# How much of the new potential should you accept?

In a model ring of 16 two-site cells, with one spinless electron per cell, the site energies are $-v$ on A and $+v$ on B. They decide where the electrons sit, and the electrons' mean-field (Hartree) repulsion in turn changes $v$. Linear mixing looks for a $v$ that reproduces itself:

$$v_{n+1}=(1-\beta)\,v_n+\beta\,g(v_n),$$

where $g(v_n)$ is the amplitude returned by the electrons and $\beta$ is the fraction accepted.

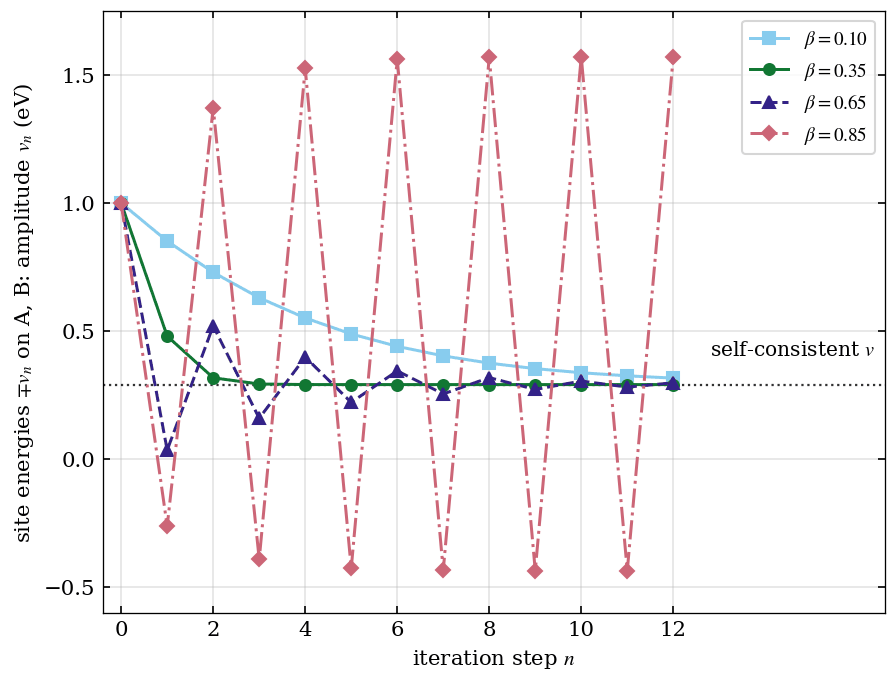

## Reading the steps

1. **The first drops are proportional to $\beta$.** All runs start at $v_0=1$ eV and so receive the same $g(1)$. Light blue falls by about 0.15 eV with $\beta=0.10$, so $g(1)\approx1-0.15/0.10=-0.5$ eV. The returned potential has the opposite sign: electrons crowd onto A, and their repulsion raises its energy.

2. **Light blue, green and dark blue approach the same dotted line.** There $g(v)=v$, and $\beta$ cancels from the formula. It sets the route, not the answer.

3. **Dark blue changes sides at every step.** Its distance from the line roughly halves every two steps, so each step multiplies the error by about $-0.7$. Close to the solution this factor is $1-\beta s$, where $s$ measures how strongly the electrons push back. Hence $s\approx1.7/0.65\approx2.6$.

## Predicting the other settings

4. **Green is nearly ideal.** The error factor vanishes at $\beta=1/s\approx0.38$. Light blue, far below this, keeps about three quarters of its error per step and creeps in from one side.

5. **Salmon is past the limit.** Errors grow once $\beta s>2$, which means $\beta$ above roughly 0.77. The swings still stop widening, because one electron per cell can shift only so much charge between A and B.

6. **A steady swing is not a solution.** Take the midpoint of salmon's last two points and compare it with the dotted line: it lies well above. Averaging the two doesn't rescue the run; a smaller $\beta$ does.